# Oxygen diffusivity in silicon from the decay of stress-induced dichroism

An oxygen atom that hops from one Si–Si bond to the next changes both its orientation and its position. The change of orientation erases a dichroism prepared by stress, and the change of position adds up to diffusion. I calculate both effects from one hopping rate and then eliminate the rate between them.

## 1. Premises

**P1. Sites.** The host is a diamond lattice with cubic lattice parameter $a$. Each oxygen atom occupies the midpoint of a bond, and the defect is axially symmetric about that bond. Without stress all sites have the same energy.

**P2. Hops.** In the unstressed crystal an atom hops to each of the six bonds that share a silicon atom with its own. The rate $w$ is the probability per unit time of a hop to *one specified* neighbour, so the total rate of leaving a site is $6w$. Hops are instantaneous and have no memory, and there is no other kind of move.

**P3. Dilution.** The oxygen atoms move independently and do not block one another. None is trapped or lost to clusters, so their number is constant.

**P4. Absorption.** I follow a vibrational band whose transition dipole lies along the occupied bond. Each atom contributes in proportion to the squared cosine of the angle between its bond and the electric field of the light, with the same strength for all sites. Taking a reading does not change the populations.

**P5. Preparation.** The energy of a site is linear in the strain, and the host obeys Hooke's law for a cubic crystal, with tension counted positive. A uniaxial load is held at temperature $T$ until the sites have Boltzmann populations. It is removed at $t=0$, and the decay takes place without stress.

## 2. The network of bond centres

I put one silicon sublattice on the face-centred cubic points $\mathbf R$. The four bonds leaving such an atom are $(a/4)\,\mathbf s_i$, with

$$\mathbf s_1=(1,1,1),\quad \mathbf s_2=(1,-1,-1),\quad \mathbf s_3=(-1,1,-1),\quad \mathbf s_4=(-1,-1,1).$$

Direct multiplication gives $\mathbf s_i\cdot\mathbf s_i=3$ and $\mathbf s_i\cdot\mathbf s_j=-1$ for $i\ne j$, together with

$$\sum_i\mathbf s_i=0,\qquad \sum_i\mathbf s_i\mathbf s_i^{\mathsf T}=4\,\mathbb 1. \tag{1}$$

Every bond has one end on this sublattice. The oxygen sites therefore fall into four classes, at $\mathbf R+(a/8)\mathbf s_i$, and class $i$ has its axis along the unit vector $\mathbf u_i=\mathbf s_i/\sqrt3$.

I start from a site of class $i$ and list its neighbours. The silicon atom at $\mathbf R$ carries three other bonds, with centres at $\mathbf R+(a/8)\mathbf s_j$ for $j\ne i$. The hops to them are

$$\mathbf d_{ij}=\frac a8\,(\mathbf s_j-\mathbf s_i). \tag{2}$$

The silicon atom at the other end lies at $\mathbf R+(a/4)\mathbf s_i$, and its bonds point along $-\mathbf s_j$. The three other bond centres there are at $\mathbf R+(a/4)\mathbf s_i-(a/8)\mathbf s_j$. Subtracting the starting position gives the hops $-\mathbf d_{ij}$. A bond along $-\mathbf s_j$ has the same axis as one along $\mathbf s_j$, so it too belongs to class $j$.

This list gives me three facts:

- A site has two neighbours in each of the other three classes and none in its own.
- Its six hop vectors form three opposite pairs, so they sum to zero.
- All hops have the same length $d$. Since $|\mathbf s_j-\mathbf s_i|^2=3+3+2=8$,

$$d^2=\frac{a^2}{64}\cdot 8=\frac{a^2}{8}. \tag{3}$$

Let $p_i(\mathbf r,t)$ be the probability that a given atom is on the class-$i$ site at $\mathbf r$. By P2 and P3, gain and loss balance as

$$\frac{\partial p_i(\mathbf r)}{\partial t}=w\sum_{j\ne i}\big[p_j(\mathbf r+\mathbf d_{ij})+p_j(\mathbf r-\mathbf d_{ij})\big]-6w\,p_i(\mathbf r). \tag{4}$$

## 3. Relaxation of the orientations

The fraction of the atoms in class $i$ is $f_i=\sum_{\mathbf r}p_i(\mathbf r)$, and $\sum_i f_i=1$. As $\mathbf r$ runs over class $i$, each of $\mathbf r+\mathbf d_{ij}$ and $\mathbf r-\mathbf d_{ij}$ runs once over class $j$. Summing (4) over $\mathbf r$ therefore gives

$$\frac{df_i}{dt}=2w\sum_{j\ne i}f_j-6wf_i=2w(1-f_i)-6wf_i=-8w\left(f_i-\frac14\right).$$

The four equations have decoupled. At constant temperature their solution is

$$f_i(t)-\frac14=\left[f_i(0)-\frac14\right]e^{-t/\tau},\qquad \frac1\tau=8w. \tag{5}$$

Every departure from equal populations decays with this one time constant, whatever load prepared it. The rate $8w$ has two parts. A class with an excess loses that excess at $6w$ by outward hops, and its inflow is reduced by a further $2w$ times the excess because the other classes are correspondingly depleted.

## 4. The dichroism

### What polarised light measures

For light with unit polarisation vector $\mathbf e$, P4 gives the absorption coefficient of the band as

$$\alpha(\mathbf e)=3\alpha_0\sum_i f_i\,(\mathbf e\cdot\mathbf u_i)^2=\alpha_0\sum_i f_i\,(\mathbf e\cdot\mathbf s_i)^2. \tag{6}$$

With all $f_i=1/4$, equation (1) reduces this to $\alpha_0$ for every $\mathbf e$. Thus $\alpha_0$ is the absorption coefficient of the unaligned crystal.

I apply the load along $[110]$ and send the light along $[001]$. The two polarisations are $\mathbf e_\parallel=(1,1,0)/\sqrt2$ and $\mathbf e_\perp=(1,-1,0)/\sqrt2$. I also define a sign $g_i=-s_{ix}s_{iy}$ for each class.

| Class $i$ | $(\mathbf e_\parallel\cdot\mathbf s_i)^2$ | $(\mathbf e_\perp\cdot\mathbf s_i)^2$ | $g_i$ |
|---|---|---|---|
| 1 | 2 | 0 | −1 |
| 2 | 0 | 2 | +1 |
| 3 | 0 | 2 | +1 |
| 4 | 2 | 0 | −1 |

The table gives $\alpha_\parallel=2\alpha_0(f_1+f_4)$ and $\alpha_\perp=2\alpha_0(f_2+f_3)$. Their sum is the constant $2\alpha_0$. I define the dichroism as

$$\Delta=\frac{\alpha_\perp-\alpha_\parallel}{\alpha_\perp+\alpha_\parallel}=f_2+f_3-f_1-f_4=\sum_i g_if_i. \tag{7}$$

The oxygen concentration and the strength of the band have cancelled with $\alpha_0$. Because $\sum_i g_i=0$, I may replace $f_i$ by $f_i-1/4$ in the last sum, and (5) then gives

$$\Delta(t)=\Delta_0\,e^{-t/\tau}=\Delta_0\,e^{-8wt}. \tag{8}$$

I have made no expansion in $\Delta_0$, so (8) holds for strong alignment as well as weak.

### The initial value

An energy that is linear in the strain tensor $\varepsilon$ and axially symmetric about $\mathbf u_i$ can be built from two scalars, $\operatorname{tr}\varepsilon$ and $\mathbf u_i\cdot\varepsilon\,\mathbf u_i$. I write the shift of the site energy as

$$E_i=A\operatorname{tr}\varepsilon-B\left(\mathbf u_i\cdot\varepsilon\,\mathbf u_i-\frac13\operatorname{tr}\varepsilon\right),$$

where $A$ and $B$ are coupling energies. A positive $B$ means that bonds compressed more than the average are disfavoured. The term in $A$ is common to all classes and drops out of the populations. Each component of $\mathbf u_i$ has square $1/3$, so the diagonal strains cancel in the bracket, which becomes

$$\frac23\left(\varepsilon_{xy}s_{ix}s_{iy}+\varepsilon_{yz}s_{iy}s_{iz}+\varepsilon_{zx}s_{iz}s_{ix}\right).$$

A compression of magnitude $P$ along $[110]$ is the stress $\sigma=-P\,\mathbf e_\parallel\mathbf e_\parallel^{\mathsf T}$. Its shear components are $\sigma_{xy}=-P/2$ and $\sigma_{yz}=\sigma_{zx}=0$. Hooke's law, $\sigma_{xy}=2C_{44}\varepsilon_{xy}$, gives $\varepsilon_{xy}=-P/(4C_{44})$, and the other two shear strains vanish. The bracket is then $g_iP/(6C_{44})$, so that

$$E_i=\text{const}-\frac{g_iU}{2},\qquad U=\frac{BP}{3C_{44}}. \tag{9}$$

Classes 1 and 4 lie higher than classes 2 and 3 by $U$. The Boltzmann populations of P5 are proportional to $\exp(g_iU/2k_BT)$, with $k_B$ the Boltzmann constant. Normalising them and inserting them in (7), I find

$$\Delta_0=\tanh\frac{U}{2k_BT},\qquad f_i(0)=\frac{1+g_i\Delta_0}{4}. \tag{10}$$

The equalities $f_1=f_4$ and $f_2=f_3$ persist under (5). They make the $xz$ and $yz$ elements of the tensor $\sum_i f_i\mathbf s_i\mathbf s_i^{\mathsf T}$ vanish, while its diagonal elements are all 1 and its $xy$ element is $-\Delta$. Its principal axes are therefore $\mathbf e_\parallel$, $\mathbf e_\perp$ and $[001]$. Each of my two polarisations crosses the crystal with its own absorption coefficient, as (7) requires.

### The same decay by counting hops

The total leaving rate is $6w$ on every site, so the number $n$ of hops in a time $t$ has a Poisson distribution with mean $6wt$. A hop from class $i$ lands in each other class with probability $1/3$. The mean of $g$ after the hop is $\frac13\sum_{j\ne i}g_j=-g_i/3$, so each hop multiplies the mean of $g$ by $-1/3$. Averaging over $n$ gives

$$\frac{\Delta(t)}{\Delta_0}=\sum_{n=0}^\infty e^{-6wt}\frac{(6wt)^n}{n!}\left(-\frac13\right)^n=e^{-6wt}\,e^{-2wt}=e^{-8wt},$$

in agreement with (8). The term $n=0$, equal to $e^{-6wt}$, is the fraction of atoms that have not yet hopped.

## 5. The diffusivity

### From the mean square displacement

After $n$ hops $\boldsymbol\delta_1,\dots,\boldsymbol\delta_n$, the displacement $\boldsymbol\rho$ of an atom has the square

$$\rho^2=\sum_{m=1}^n\delta_m^2+2\sum_{l<m}\boldsymbol\delta_l\cdot\boldsymbol\delta_m.$$

I fix the whole path up to the start of hop $m$. Whichever site the atom has reached, its six possible hops are equally likely and sum to zero. The conditional mean of $\boldsymbol\delta_m$ is therefore zero, and every cross term averages to zero. Each remaining term equals $d^2$. With $\langle n\rangle=6wt$ and (3),

$$\langle\rho^2\rangle=6wt\,d^2=\frac34\,a^2wt. \tag{11}$$

This holds at every time and for any initial populations. Einstein's relation for isotropic diffusion in three dimensions, $\langle\rho^2\rangle=6Dt$, gives

$$D=\frac{a^2w}{8}. \tag{12}$$

### From the decay of a concentration wave

To justify the isotropy used in (12), I solve (4) for a wave vector $\mathbf k$. I set $\hat p_i=\sum_{\mathbf r}p_i(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}$. Each pair of opposite hops contributes a cosine, and (4) becomes

$$\frac{d\hat p_i}{dt}=-w\sum_jM_{ij}\,\hat p_j,\qquad M_{ii}=6,\qquad M_{ij}=-2\cos(\mathbf k\cdot\mathbf d_{ij})\quad(i\ne j).$$

With the phases $\theta_i=(a/8)\,\mathbf k\cdot\mathbf s_i$, equation (2) gives $\mathbf k\cdot\mathbf d_{ij}=\theta_j-\theta_i$. Let $X$ be the $4\times2$ matrix whose rows are $(\cos\theta_i,\ \sin\theta_i)$. Then $(XX^{\mathsf T})_{ij}=\cos(\theta_j-\theta_i)$, and

$$M=8\,\mathbb 1-2XX^{\mathsf T}.$$

The eigenvalues of $XX^{\mathsf T}$ are two zeros together with the eigenvalues of the $2\times2$ matrix $X^{\mathsf T}X$. The double-angle formulas give

$$X^{\mathsf T}X=2\,\mathbb 1+\frac12\begin{pmatrix}\operatorname{Re}Z&\operatorname{Im}Z\\ \operatorname{Im}Z&-\operatorname{Re}Z\end{pmatrix},\qquad Z=\sum_je^{2i\theta_j},$$

with eigenvalues $2\pm|Z|/2$. The four decay rates of (4) are therefore

$$w\,(4-|Z|),\qquad w\,(4+|Z|),\qquad 8w,\qquad 8w. \tag{13}$$

At $\mathbf k=0$ I have $Z=4$, and the rates are $0$ and three times $8w$. The zero belongs to the conserved total population, with eigenvector $(1,1,1,1)$. The other three are the orientational modes of (5).

For $ka\ll1$ I expand $|Z|^2$. Equation (1) gives $\sum_i\theta_i=0$ and $\sum_i\theta_i^2=a^2k^2/16$. Hence $\sum_{i,j}(\theta_i-\theta_j)^2=8\sum_i\theta_i^2=a^2k^2/2$, and

$$|Z|^2=\sum_{i,j}\cos2(\theta_i-\theta_j)=16-a^2k^2+O(k^4a^4).$$

The square root is $|Z|=4-a^2k^2/8+O(k^4a^4)$, so the slowest rate in (13) is

$$w\,(4-|Z|)=\frac{a^2w}{8}\,k^2+O(wk^4a^4). \tag{14}$$

For $t\gg\tau$ the three fast modes have died out, and the concentration wave decays at this rate. Fick's law gives the rate $Dk^2$ for the same wave. The coefficient in (14) does not depend on the direction of $\mathbf k$, so the diffusion is isotropic, and its coefficient is that of (12).

I compare the exact decay rates (13), for $\mathbf k$ along $[100]$ and $[111]$, with the rate $Dk^2$ of Fick's law, all plotted in units of $w$ against $ka$. At small $ka$ the slowest rate follows the same parabola in both directions, while the other three lie at or near the rate $1/\tau=8w$ at which the dichroism decays. Only when the wavelength shrinks to a few lattice parameters does the slowest rate fall visibly below $Dk^2$ and depend on direction.

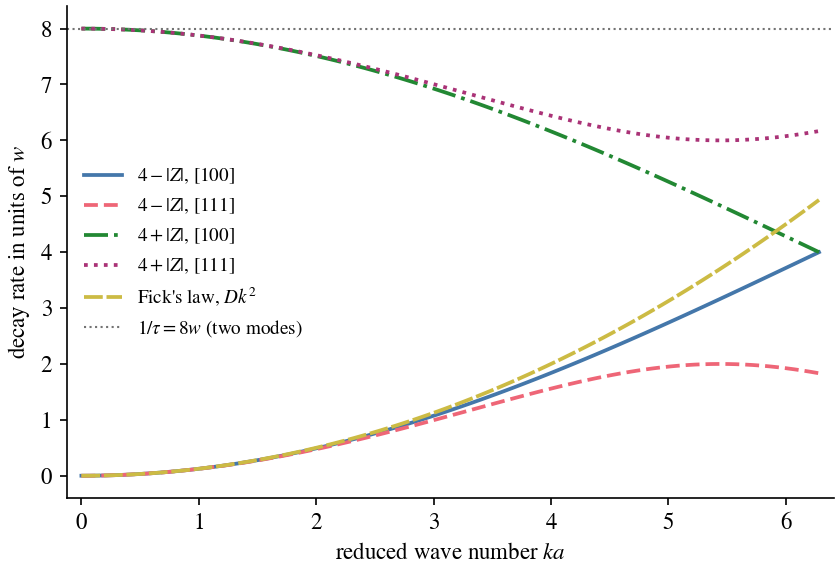

## 6. Result and consequences

Eliminating $w$ between (5) and (12), I obtain, under P1 to P5,

$$\boxed{\;\frac1\tau=8w,\qquad D=\frac{a^2w}{8}=\frac{a^2}{64\,\tau}\;} \tag{15}$$

The load $P$ and the coupling $B$ set the size of the signal through (9) and (10), but they do not enter (15). The lattice parameter and the decay time are enough to fix $D$.

**Distance travelled.** In one decay time an atom makes on average $6w\tau=3/4$ of a hop. Combining (8) with (11) expresses the displacement through the loss of dichroism:

$$\langle\rho^2\rangle=\frac{3a^2}{32}\,\ln\frac{\Delta_0}{\Delta}. \tag{16}$$

If the temperature varies during the anneal, $w$ depends on time but remains a common factor on the right of (4). Then $wt$ is replaced by $\int w\,dt$ in both (8) and (11), and (16) is unchanged.

**Comparison with a concentration profile.** A sinusoidal modulation of period $\ell\gg a$ has $k=2\pi/\ell$. By (14) and (15) it relaxes in the time

$$t_\ell=\frac{\ell^2}{4\pi^2D}=\frac{16}{\pi^2}\left(\frac{\ell}{a}\right)^2\tau. \tag{17}$$

The dichroism thus decays faster than the modulation by a factor that grows as $(\ell/a)^2$.

**The role of P2.** To see what the exclusion of other moves contributes, I add hops at a rate $w'$ along each of the twelve shortest lattice translations, of length $a/\sqrt2$. A translation leaves the class unchanged, so these hops cancel from the equation for $f_i$ and leave $\tau$ as it was. They also come in opposite pairs, so they add $12w't\cdot a^2/2$ to $\langle\rho^2\rangle$. The diffusivity becomes $a^2/(64\tau)+a^2w'$. With such moves present, (15) gives the part of $D$ carried by the hops between adjacent bonds and is a lower bound on the total.

## 7. Numerical illustration

I take a model of Czochralski silicon annealed at 400 °C, that is $T$ = 673 K. I assume a round lattice parameter $a$ = 0.54 nm and a coupling $B$ = 10 eV. For the shear constant I use the compiled value for silicon, $C_{44}$ = 79.51 GPa (Oses 2018), and assume that it applies at this temperature. The decay reading below is made up for the illustration, and all the results are the model's.

**Alignment.** I apply a compression $P$ = 200 MPa along $[110]$. Equation (9) gives a splitting $U$ = 8.38 meV, to be compared with $k_BT$ = 58.0 meV. By (10), classes 1 and 4 each hold a fraction 0.232 of the oxygen, and classes 2 and 3 each hold 0.268. The initial dichroism is $\Delta_0$ = 0.0721.

**Decay.** I remove the load and anneal for $t_1$ = 3600 s at the same temperature. I take the reading to be that a fraction 0.3 of the dichroism remains, so that $\Delta(t_1)$ = 0.0216. Equation (8) gives

$\tau=t_1/\ln[\Delta_0/\Delta(t_1)]$ = 2990 s.

The rate to one neighbouring bond is $w=1/(8\tau)$ = 4.18 × 10⁻⁵ s⁻¹, and the mean stay on a site is $1/(6w)$ = 3990 s.

**Motion during the anneal.** Each hop covers $d$ = 0.191 nm. In the time $t_1$ an atom makes on average 0.903 hops, and a fraction 0.405 of the atoms has not hopped at all. By (16) the root-mean-square displacement is 0.181 nm.

**Diffusivity.** Equation (15) gives

$D=a^2/(64\tau)$ = **1.52 × 10⁻²⁰ cm²/s.**

With this diffusivity, a concentration modulation of period $\ell$ = 100 nm would relax in $t_\ell$ = 1.66 × 10⁸ s according to (17), which is 5.56 × 10⁴ times the decay time of the dichroism.